\section*{The bare second-order exchange self-energy and its orbital form}

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item Electrons move in the field of fixed nuclei at zero temperature. The Hamiltonian $H$ is nonrelativistic and independent of spin. Hartree atomic units are used.
\item $H$ is projected on a finite set of real orthonormal spatial orbitals $\phi_p$. These are the canonical orbitals of a closed-shell restricted Hartree--Fock determinant $\Phi$, with energies $\varepsilon_p$. Every empty level lies above every occupied level.
\item With $F$ the Fock operator of $\Phi$, orders are counted in the parameter $\lambda$ of
\begin{equation}\label{eq:Hl}
H(\lambda)=F+\lambda\,(H-F).
\end{equation}
The orbitals and their energies are held fixed, and $\lambda=1$ gives $H$. At the given electron number the ground state is nondegenerate and goes over into $\Phi$ as $\lambda\to0$.
\end{enumerate}

Indices $i,j$ label occupied, $a,b$ empty and $p,q,r,s$ arbitrary spatial orbitals. Capitals label spin orbitals, $P=(p,\sigma_P)$. The imaginary unit is $\mathrm{i}$. Coulomb integrals are written in chemists' notation,
\begin{equation}\label{eq:eri}
(pq|rs)=\int d\mathbf r\,d\mathbf r'\,
\frac{\phi_p(\mathbf r)\phi_q(\mathbf r)\,\phi_r(\mathbf r')\phi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}.
\end{equation}
For real orbitals they are unchanged by $p\leftrightarrow q$, by $r\leftrightarrow s$ and by interchange of the two pairs. The interaction conserves spin at each end, so
\begin{equation}\label{eq:spin}
(PQ|RS)=(pq|rs)\,\delta_{\sigma_P\sigma_Q}\,\delta_{\sigma_R\sigma_S}.
\end{equation}

Write $1=(x_1,t_1)$ with $x=(\mathbf r,\sigma)$. The bare interaction is $v(1,2)=v_{12}\,\delta(t_1-t_2)$ with $v_{12}=1/|\mathbf r_1-\mathbf r_2|$. The time-ordered Green's function is $G(1,2)=-\mathrm{i}\langle T\psi(1)\psi^\dagger(2)\rangle$. With $t=t_1-t_2$, its Hartree--Fock form is
\begin{equation}\label{eq:G0}
G_0(x_1,x_2;t)=\sum_P\phi_P(x_1)\phi_P(x_2)\,G_P(t),
\end{equation}
where for empty and for occupied spin orbitals
\begin{equation}\label{eq:GP}
G_A(t)=-\mathrm{i}\,\theta(t)\,e^{-\mathrm{i}\varepsilon_At},\qquad
G_I(t)=+\mathrm{i}\,\theta(-t)\,e^{-\mathrm{i}\varepsilon_It}.
\end{equation}
Fourier transforms are $f(\omega)=\int dt\,e^{\mathrm{i}\omega t-\eta|t|}f(t)$ with $\eta\to0^+$.

\subsection*{2. The crossed diagram from the vertex function}

Hedin's equations relate the exchange-correlation self-energy $\Sigma_{xc}$, the screened interaction $W$, the polarisation $\Pi$ and the vertex $\Gamma$:
\begin{align}
\Sigma_{xc}(1,2)&=\mathrm{i}\int d3\,d4\;G(1,3)\,W(1^+,4)\,\Gamma(3,2;4),\label{eq:sig}\\
W(1,2)&=v(1,2)+\int d3\,d4\;v(1,3)\,\Pi(3,4)\,W(4,2),\label{eq:W}\\
\Pi(1,2)&=-\mathrm{i}\int d3\,d4\;G(1,3)\,G(4,1)\,\Gamma(3,4;2),\label{eq:Pi}\\
\Gamma(1,2;3)&=\delta(1,2)\,\delta(1,3)\nonumber\\
&\quad+\int d4\,d5\,d6\,d7\;\frac{\delta\Sigma_{xc}(1,2)}{\delta G(4,5)}\,G(4,6)\,G(7,5)\,\Gamma(6,7;3).\label{eq:Gam}
\end{align}
The infinitesimally later time in $1^+$ defines the equal-time $G$ of the Fock term and is not written below. In $H(\lambda)$ each $v$ carries one factor $\lambda$.

The first term of \eqref{eq:Gam} gives the $GW$ self-energy $\mathrm{i}G(1,2)W(1,2)$. Its derivative at fixed $W$ is $\mathrm{i}W(1,2)\,\delta(1,4)\,\delta(2,5)$. The derivative of $W$ itself is $W(\delta\Pi/\delta G)W$; it has two interaction lines and enters \eqref{eq:sig} at third order. One iteration of \eqref{eq:Gam} therefore gives the first-order vertex
\begin{equation}\label{eq:G1}
\Gamma^{(1)}(1,2;3)=\mathrm{i}\,W(1,2)\,G(1,3)\,G(3,2).
\end{equation}
Insert \eqref{eq:G1} into \eqref{eq:sig}. The two factors $\mathrm{i}$ give a minus sign:
\begin{equation}\label{eq:cross}
\Sigma^{\rm cr}(1,2)=-\int d3\,d4\;G(1,3)\,G(3,4)\,G(4,2)\,W(1,4)\,W(3,2).
\end{equation}
A single fermion line runs through the points $1,3,4,2$. The interactions join $1$ to $4$ and $3$ to $2$, so they cross.

Now collect the second order. By \eqref{eq:W}, $W=v+v\Pi v+\dots$, and to lowest order $\Pi(3,4)=-\mathrm{i}G(3,4)G(4,3)$. The correction $\Gamma^{(1)}$ inside $\Pi$ changes $W$ at third order. Thus $GW$ supplies the Fock term $\mathrm{i}Gv$ and one second-order term, $\mathrm{i}G\,v\Pi v$. The other second-order term is \eqref{eq:cross} with $W$ replaced by $v$.

Define $\Sigma$ by the Dyson equation $G^{-1}=G_0^{-1}-\Sigma$. It is the sum of the Hartree potential and $\Sigma_{xc}$, minus $\lambda$ times the Hartree--Fock potential contained in $F$. At first order the Hartree and Fock terms, evaluated with $G_0$, cancel this subtraction. Hence $G-G_0=O(\lambda^2)$. Replacing $G$ by $G_0$ then changes the Hartree and Fock terms at order $\lambda^3$ and the second-order terms at order $\lambda^4$. It follows that
\begin{equation}\label{eq:order}
\Sigma=\lambda^2\,(\Sigma^{d}+\Sigma^{x})+O(\lambda^3),
\end{equation}
with the direct term and the bare second-order exchange term
\begin{align}
\Sigma^{d}(1,2)&=+\int d3\,d4\;v(1,3)\,v(4,2)\,G_0(1,2)\,G_0(3,4)\,G_0(4,3),\label{eq:d}\\
\Sigma^{x}(1,2)&=-\int d3\,d4\;v(1,4)\,v(3,2)\,G_0(1,3)\,G_0(3,4)\,G_0(4,2).\label{eq:x}
\end{align}
The plus sign in \eqref{eq:d} is the product of $\mathrm{i}$ from \eqref{eq:sig} and $-\mathrm{i}$ from \eqref{eq:Pi}.

\subsection*{3. Expansion in spin orbitals}

The bare interaction is instantaneous. In \eqref{eq:d} it sets $t_3=t_1$ and $t_4=t_2$. In \eqref{eq:x} it sets $t_4=t_1$ and $t_3=t_2$. No time integral remains:
\begin{align}
\Sigma^{d}(x_1,x_2;t)&=+\int dx_3\,dx_4\;v_{13}v_{42}\,
G_0(x_1,x_2;t)\,G_0(x_3,x_4;t)\,G_0(x_4,x_3;-t),\label{eq:dt}\\
\Sigma^{x}(x_1,x_2;t)&=-\int dx_3\,dx_4\;v_{14}v_{32}\,
G_0(x_1,x_3;t)\,G_0(x_4,x_2;t)\,G_0(x_3,x_4;-t).\label{eq:xt}
\end{align}
Each term has two lines with argument $t$ and one with argument $-t$. Expand the three lines by \eqref{eq:G0}, with labels $R,S,U$ in the order written. Multiply by $\phi_P(x_1)\phi_Q(x_2)$ and integrate over $x_1$ and $x_2$.

In \eqref{eq:dt} the point $x_1$ carries $\phi_P\phi_R$, the point $x_2$ carries $\phi_Q\phi_R$, and both $x_3$ and $x_4$ carry $\phi_S\phi_U$. So $v_{13}$ gives $(PR|SU)$ and $v_{42}$ gives $(QR|SU)$.

In \eqref{eq:xt} the point $x_1$ carries $\phi_P\phi_R$ and $x_4$ carries $\phi_S\phi_U$, so $v_{14}$ gives $(PR|SU)$ again. But $x_2$ carries $\phi_Q\phi_S$ and $x_3$ carries $\phi_R\phi_U$, so $v_{32}$ gives $(QS|RU)$. With $L_{RSU}(t)=G_R(t)\,G_S(t)\,G_U(-t)$,
\begin{align}
\Sigma^{d}_{PQ}(t)&=+\sum_{RSU}(PR|SU)\,(QR|SU)\,L_{RSU}(t),\label{eq:dL}\\
\Sigma^{x}_{PQ}(t)&=-\sum_{RSU}(PR|SU)\,(QS|RU)\,L_{RSU}(t).\label{eq:xL}
\end{align}
The time dependence is the same in both. Crossing reverses the sign and interchanges the two parallel lines $R$ and $S$ in the second integral.

\subsection*{4. Transformation to frequency}

The step functions in \eqref{eq:GP} leave two cases.

For $t>0$, the lines $R=A$ and $S=B$ are empty and $U=I$ is occupied. This is the two-particle--one-hole part. The prefactor is $(-\mathrm{i})^2(+\mathrm{i})=-\mathrm{i}$. With $E=\varepsilon_A+\varepsilon_B-\varepsilon_I$,
\begin{equation}\label{eq:Lp}
L_{ABI}(\omega)=-\mathrm{i}\int_0^\infty dt\;e^{\mathrm{i}(\omega-E+\mathrm{i}\eta)t}
=\frac{1}{\omega+\varepsilon_I-\varepsilon_A-\varepsilon_B+\mathrm{i}\eta}.
\end{equation}

For $t<0$, the lines $R=I$ and $S=J$ are occupied and $U=A$ is empty. This is the two-hole--one-particle part. The prefactor is $(+\mathrm{i})^2(-\mathrm{i})=+\mathrm{i}$. With $E=\varepsilon_I+\varepsilon_J-\varepsilon_A$,
\begin{equation}\label{eq:Lh}
L_{IJA}(\omega)=+\mathrm{i}\int_{-\infty}^0 dt\;e^{\mathrm{i}(\omega-E-\mathrm{i}\eta)t}
=\frac{1}{\omega+\varepsilon_A-\varepsilon_I-\varepsilon_J-\mathrm{i}\eta}.
\end{equation}
Both have residue $+1$. Equations \eqref{eq:dL} and \eqref{eq:xL} become
\begin{align}
\Sigma^{d}_{PQ}(\omega)&=+\sum_{IAB}(PA|IB)(QA|IB)\,L_{ABI}
+\sum_{IJA}(PI|JA)(QI|JA)\,L_{IJA},\label{eq:dso}\\
\Sigma^{x}_{PQ}(\omega)&=-\sum_{IAB}(PA|IB)(QB|IA)\,L_{ABI}
-\sum_{IJA}(PI|JA)(QJ|IA)\,L_{IJA}.\label{eq:xso}
\end{align}

\subsection*{5. Spin summation}

For a closed shell the orbital energies, and so the factors $L$, do not depend on spin. Apply \eqref{eq:spin} to \eqref{eq:dL} and \eqref{eq:xL}.

The direct term requires $\sigma_P=\sigma_R=\sigma_Q$ and $\sigma_S=\sigma_U$. The spin of the closed loop $S,U$ is free, which gives a factor $2$.

The exchange term requires $\sigma_P=\sigma_R$, $\sigma_S=\sigma_U$, $\sigma_Q=\sigma_S$ and $\sigma_R=\sigma_U$. All five spins are then equal, which gives a factor $1$.

Both terms are diagonal in spin and equal for the two spin directions. In spatial orbitals the direct term is
\begin{equation}\label{eq:dres}
\Sigma^{d}_{pq}(\omega)=
2\sum_{iab}\frac{(pa|ib)(qa|ib)}{\omega+\varepsilon_i-\varepsilon_a-\varepsilon_b+\mathrm{i}\eta}
+2\sum_{ija}\frac{(pi|ja)(qi|ja)}{\omega+\varepsilon_a-\varepsilon_i-\varepsilon_j-\mathrm{i}\eta},
\end{equation}
and the bare second-order exchange self-energy is
\begin{equation}\label{eq:xres}
\boxed{\;\Sigma^{x}_{pq}(\omega)=
-\sum_{iab}\frac{(pa|ib)(qb|ia)}{\omega+\varepsilon_i-\varepsilon_a-\varepsilon_b+\mathrm{i}\eta}
-\sum_{ija}\frac{(pi|ja)(qj|ia)}{\omega+\varepsilon_a-\varepsilon_i-\varepsilon_j-\mathrm{i}\eta}\;}
\end{equation}
The sums are unrestricted: they include $a=b$ and $i=j$. Setting $q=p$ gives the diagonal element. Under premises 1--3, the sum of \eqref{eq:dres} and \eqref{eq:xres} is the complete coefficient of $\lambda^2$ in $\Sigma$.

\subsection*{6. The Pauli principle and the factor one half}

\paragraph{Forbidden terms cancel.}
The pole of $L_{ABI}$ lies at the zeroth-order energy, measured from that of $\Phi$, of the configuration $c_A^\dagger c_B^\dagger c_I\Phi$. For $A=B$ this configuration vanishes, since $(c_A^\dagger)^2=0$. The direct term \eqref{eq:dso} nevertheless contains
\begin{equation}
(PA|IA)(QA|IA)\,L_{AAI}.
\end{equation}
The $A=B$ term of \eqref{eq:xso} is the negative of this, so the two cancel. The terms with $I=J$, which would remove two electrons from one spin orbital, cancel in the same way.

The factors $L$ are symmetric in their first two indices. Average the summand of $\Sigma^d+\Sigma^x$ over $A\leftrightarrow B$ and over $I\leftrightarrow J$. For $Q=P$ this completes a square:
\begin{align}
\Sigma^{d}_{PP}+\Sigma^{x}_{PP}
&=\frac12\sum_{IAB}\bigl[(PA|IB)-(PB|IA)\bigr]^2L_{ABI}\nonumber\\
&\quad+\frac12\sum_{IJA}\bigl[(PI|JA)-(PJ|IA)\bigr]^2L_{IJA}.\label{eq:square}
\end{align}
The amplitudes are antisymmetric in the two parallel lines, and every residue of the sum is nonnegative.

\paragraph{Both lines in one spatial orbital.}
Let $\rho^d$ and $\rho^x$ be the contributions of one orbital $i$ and one unordered pair $\{a,b\}$ to the residues of $\Sigma^d_{pp}$ and $\Sigma^x_{pp}$. Put $X=(pa|ib)$ and $Y=(pb|ia)$. For $a=b$ there is one term in each sum, and $X=Y$:
\begin{equation}\label{eq:half}
\rho^d=2X^2,\qquad \rho^x=-X^2=-\tfrac12\rho^d .
\end{equation}
The factor $2$ in $\rho^d$ counts two electrons in orbital $a$ with opposite spins and with equal spins. Exchange removes the equal-spin half and leaves the other half unchanged.

\paragraph{Different spatial orbitals.}
For $a\neq b$ the two orderings share one denominator, so
\begin{equation}\label{eq:pair}
\rho^d=2(X^2+Y^2),\qquad \rho^x=-2XY,\qquad
\rho^d+\rho^x=X^2+Y^2+(X-Y)^2 .
\end{equation}
In the total, $X^2+Y^2$ comes from opposite spins and $(X-Y)^2$ from equal spins. Exchange thus acts on allowed configurations too: it weakens the pole if $XY>0$ and strengthens it if $XY<0$. From \eqref{eq:pair},
\begin{equation}\label{eq:bound}
\tfrac12\rho^d\pm\rho^x=(X\mp Y)^2\ge0,
\qquad\text{hence}\qquad |\rho^x|\le\tfrac12\rho^d .
\end{equation}
Exchange cancels at most half of a direct residue, and it cancels half precisely when $X=Y$. Equations \eqref{eq:half}--\eqref{eq:bound} hold for a hole pair $\{i,j\}$ with $X=(pi|ja)$ and $Y=(pj|ia)$.

\paragraph{Two electrons.}
Let orbital $1$ be the single occupied orbital and take $p=1$. In the first sum $X=(1a|1b)=Y$, and in the second $i=j$. Therefore $\Sigma^x_{11}=-\frac12\Sigma^d_{11}$ at every frequency, for any number of empty orbitals.

\subsection*{7. Two electrons in two orbitals}

Take H$_2$ with one basis function on each atom. Orbital $1$ is even under inversion and occupied; orbital $2$ is odd and empty. The one-electron Hamiltonian $h$ and the Fock operator are diagonal by parity. Coulomb integrals with an odd number of indices $2$ vanish. There remain
\begin{equation}
J_{11}=(11|11),\quad J_{22}=(22|22),\quad J_{12}=(11|22),\quad K=(12|12).
\end{equation}
The orbital energies and the gap are
\begin{equation}\label{eq:eps}
\varepsilon_1=h_{11}+J_{11},\qquad \varepsilon_2=h_{22}+2J_{12}-K,\qquad d=\varepsilon_2-\varepsilon_1>0 .
\end{equation}

\paragraph{Diagrams.}
In \eqref{eq:dres} and \eqref{eq:xres}, $i=j=1$ and $a=b=2$. For $p=1$ the first sum has the amplitude $(12|12)=K$ and the second has $(11|12)=0$. For $p=2$ the amplitudes are $(22|12)=0$ and $(21|12)=K$. Each off-diagonal numerator contains a vanishing factor. Away from the poles $\eta$ can be dropped:
\begin{equation}\label{eq:two}
\Sigma^x_{11}=-\tfrac12\Sigma^d_{11}=-\frac{K^2}{\omega-\varepsilon_1-2d},\qquad
\Sigma^x_{22}=-\tfrac12\Sigma^d_{22}=-\frac{K^2}{\omega-\varepsilon_2+2d}.
\end{equation}

Put $y=\omega-\varepsilon_1$. With the second-order self-energy, the Dyson equation places the poles of $G_{11}$ at
\begin{equation}
y=\frac{n\lambda^{2}K^2}{y-2d},
\end{equation}
where $n=2$ for the direct term alone and $n=1$ for direct plus exchange. This is a quadratic equation in $y$. The root that vanishes at $\lambda=0$ and its weight $Z=(1-\partial\Sigma_{11}/\partial\omega)^{-1}$ are
\begin{equation}\label{eq:qp}
y_n=d-\sqrt{d^2+n\lambda^{2}K^2},\qquad
Z_n=\frac12\left(1+\frac{d}{\sqrt{d^2+n\lambda^{2}K^2}}\right).
\end{equation}
The ionisation energy at fixed nuclei is $-(\varepsilon_1+y_n)$.

\paragraph{Check by diagonalisation.}
Let a bar denote spin down. By the Slater--Condon rules the determinants $|\bar1|$, $|1\bar1|$, $|2\bar2|$ and $|12\bar2|$ have the following expectation values of $H$, without nuclear repulsion: $h_{11}$, $2h_{11}+J_{11}$, $2h_{22}+J_{22}$ and $h_{11}+2h_{22}+J_{22}+2J_{12}-K$. Eliminating $h_{11}$ and $h_{22}$ by \eqref{eq:eps} gives the diagonal elements of \eqref{eq:Hl}:
\begin{align}
E(\bar1)&=\varepsilon_1-\lambda J_{11},\qquad
E(1\bar1)=2\varepsilon_1-\lambda J_{11},\nonumber\\
E(2\bar2)&=2\varepsilon_2+\lambda\bigl[J_{22}-2(2J_{12}-K)\bigr],\nonumber\\
E(12\bar2)&=\varepsilon_1+2\varepsilon_2+\lambda(J_{22}-J_{11}-2J_{12}+K).
\end{align}
The determinants $|\bar1|$ and $|12\bar2|$ are eigenstates, since no other determinant shares their electron number, parity and spin projection. The two even two-electron determinants are coupled by $\lambda K$. Half the difference of their diagonal elements is
\begin{equation}\label{eq:Delta}
\Delta=d+\lambda\bigl[\tfrac12(J_{11}+J_{22})-2J_{12}+K\bigr].
\end{equation}
The lower eigenvalue of this block is $E(1\bar1)+E_c$, and $|1\bar1|$ has the weight $w$ in its eigenvector, where
\begin{equation}\label{eq:Ec}
E_c=\Delta-\sqrt{\Delta^2+\lambda^{2}K^2},\qquad
w=\frac12\left(1+\frac{\Delta}{\sqrt{\Delta^2+\lambda^{2}K^2}}\right).
\end{equation}

Removing a spin-up electron from orbital $1$ gives $|\bar1|$ with weight $w$. Adding one gives $|12\bar2|$ with weight $1-w$. The Lehmann representation therefore has two poles:
\begin{equation}\label{eq:leh}
G_{11}(\omega)=\frac{w}{y-E_c}+\frac{1-w}{y-E_c-D},\qquad
D=2d+\lambda(J_{22}-2J_{12}+K)-2E_c .
\end{equation}
Put both terms over one denominator; the numerator is $y-E_c-wD$. Since $G$ is diagonal by parity, $\Sigma_{11}=y-1/G_{11}$, and polynomial division gives
\begin{equation}\label{eq:full}
\Sigma_{11}(\omega)=E_c+(1-w)D+\frac{w(1-w)D^2}{y-E_c-wD}.
\end{equation}
Expansion of \eqref{eq:Ec} and \eqref{eq:leh} yields
\begin{equation}
E_c=-\frac{\lambda^{2}K^2}{2d}+O(\lambda^3),\qquad
1-w=\frac{\lambda^{2}K^2}{4d^2}+O(\lambda^3),\qquad
D=2d+O(\lambda).
\end{equation}
The first two terms of \eqref{eq:full} cancel at order $\lambda^2$, and the third leaves
\begin{equation}
\Sigma_{11}(\omega)=\frac{\lambda^{2}K^2}{\omega-\varepsilon_1-2d}+O(\lambda^3).
\end{equation}
This is $\lambda^2(\Sigma^d_{11}+\Sigma^x_{11})$ from \eqref{eq:two}. The direct term alone is twice the second-order coefficient.

\subsection*{8. Numerical illustration: H$_2$ in STO-3G}

\paragraph{Model.}
Place the protons at an assumed distance $\ell=1.4$ bohr and use an assumed scale factor $\zeta=1.24$. All results below belong to this model. The function on the proton at the origin is
\begin{equation}
\chi(\mathbf r)=C\sum_{k=1}^3 b_k\left(\frac{2\alpha_k}{\pi}\right)^{3/4}e^{-\alpha_kr^2},
\qquad \alpha_k=\zeta^2\alpha_k^0,
\end{equation}
where $C$ normalises it; $\chi'$ is its copy on the other proton. The STO-3G contraction is defined by the exponents $\alpha_k^0=0.109818$, $0.405771$, $2.22766$ in bohr$^{-2}$ and the coefficients $b_k=0.444635$, $0.535328$, $0.154329$.

\paragraph{Integrals.}
Take two Gaussians of unit amplitude with exponents $\alpha,\alpha'$, centred at $z,z'$ on the bond axis. By the Gaussian product theorem their product is a Gaussian of exponent $\gamma$, centre $\bar z$ and integral $s$:
\begin{equation}
\gamma=\alpha+\alpha',\quad \mu=\frac{\alpha\alpha'}{\gamma},\quad
\bar z=\frac{\alpha z+\alpha'z'}{\gamma},\quad
s=\left(\frac{\pi}{\gamma}\right)^{3/2}e^{-\mu(z-z')^2}.
\end{equation}
A unit Gaussian charge has the potential $u(\gamma,r)=\mathrm{erf}(\sqrt\gamma\,r)/r$, with $u(\gamma,0)=2\sqrt{\gamma/\pi}$. The kinetic integral, the attraction to a proton at $z_0$ and the repulsion of two products are, in this order,
\begin{equation}
\mu\bigl[3-2\mu(z-z')^2\bigr]s,\qquad
-s\,u(\gamma,|\bar z-z_0|),\qquad
s_1s_2\,u\!\left(\frac{\gamma_1\gamma_2}{\gamma_1+\gamma_2},|\bar z_1-\bar z_2|\right).
\end{equation}
Summing over the contraction gives the overlap $\mathcal S=\langle\chi|\chi'\rangle=0.6593$ and, in hartree,
\begin{align}
\langle\chi|h|\chi\rangle&=-1.1204, & \langle\chi|h|\chi'\rangle&=-0.9584,\nonumber\\
g_1=(\chi\chi|\chi\chi)&=0.7746, & g_2=(\chi\chi|\chi'\chi')&=0.5697,\nonumber\\
g_3=(\chi\chi|\chi\chi')&=0.4441, & g_4=(\chi\chi'|\chi\chi')&=0.2970.
\end{align}
Parity fixes the orbitals as $\phi_{1,2}=(\chi\pm\chi')/\sqrt{2(1\pm\mathcal S)}$. With the upper sign for $p=1$ and the lower sign for $p=2$,
\begin{align}
h_{pp}&=\frac{\langle\chi|h|\chi\rangle\pm\langle\chi|h|\chi'\rangle}{1\pm\mathcal S}, &
J_{pp}&=\frac{g_1+g_2\pm4g_3+2g_4}{2(1\pm\mathcal S)^2},\nonumber\\
J_{12}&=\frac{g_1+g_2-2g_4}{2(1-\mathcal S^2)}, &
K&=\frac{g_1-g_2}{2(1-\mathcal S^2)}.
\end{align}
In hartree, $J_{11}=0.6746$, $J_{22}=0.6975$, $J_{12}=0.6636$ and $K=0.1813$. Equation \eqref{eq:eps} gives $\varepsilon_1=-0.5782$, $\varepsilon_2=0.6703$ and $d=1.2485$.

\paragraph{Results.}
At $\omega=\varepsilon_1$, equation \eqref{eq:two} gives
\begin{equation}
\Sigma^d_{11}=-\frac{K^2}{d}=-0.716\ \text{eV},\qquad
\Sigma^x_{11}=+\frac{K^2}{2d}=0.358\ \text{eV}.
\end{equation}
The removal pole at $\lambda=1$ follows from \eqref{eq:qp} for the diagrams and from \eqref{eq:Ec} and \eqref{eq:leh} for the diagonalisation:

\begin{center}
\begin{tabular}{lccc}
\hline
 & shift from $\varepsilon_1$ (eV) & ionisation energy (eV) & weight\\
\hline
Hartree--Fock & $0$ & $15.734$ & $1$\\
direct alone ($n=2$) & $-0.709$ & $16.442$ & $0.9898$\\
direct plus exchange ($n=1$) & $-0.356$ & $16.090$ & $0.9948$\\
diagonalisation & $-0.560$ & $16.293$ & $0.9873$\\
\hline
\end{tabular}
\end{center}

The shift $E_c$ lies between the two second-order shifts and closer to the direct one: $y_2/E_c=1.27$ and $y_1/E_c=0.637$. By \eqref{eq:qp} and \eqref{eq:Ec}, $y_1$ is $E_c$ with $d$ in place of $\Delta$. Here $\Delta=0.7886$ hartree is smaller than $d$, so $|y_1|<|E_c|$. By \eqref{eq:Delta}, $\Delta-d$ is of first order in $\lambda$, so $E_c-y_1$ begins at third order, whereas $E_c-y_2$ begins at second order.

At the weaker coupling $\lambda=0.1$ the ratios are $y_2/E_c=1.93$ and $y_1/E_c=0.963$. As $\lambda\to0$ they tend to $2$ and $1$: the exchange term \eqref{eq:xres} removes the equal-spin half of the direct term and leaves the second-order shift of the diagonalised model.

The plot below shows both ratios as functions of $\lambda$, with the orbital energies and integrals held at their values for $\ell=1.4$ bohr and $\zeta=1.24$. The ratios fall almost linearly from their limits $2$ and $1$, because $\Delta$ in $E_c$ decreases with $\lambda$ while $y_1$ and $y_2$ contain the fixed gap $d$. The direct term alone lies closer to $E_c$ at $\lambda=1$ only because this higher-order effect offsets much of its excess factor $2$.

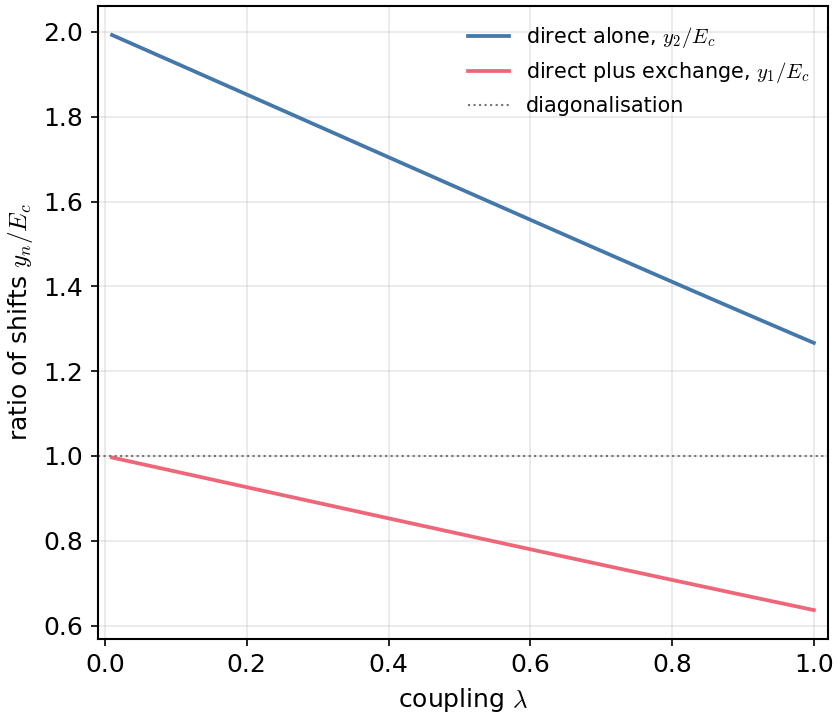

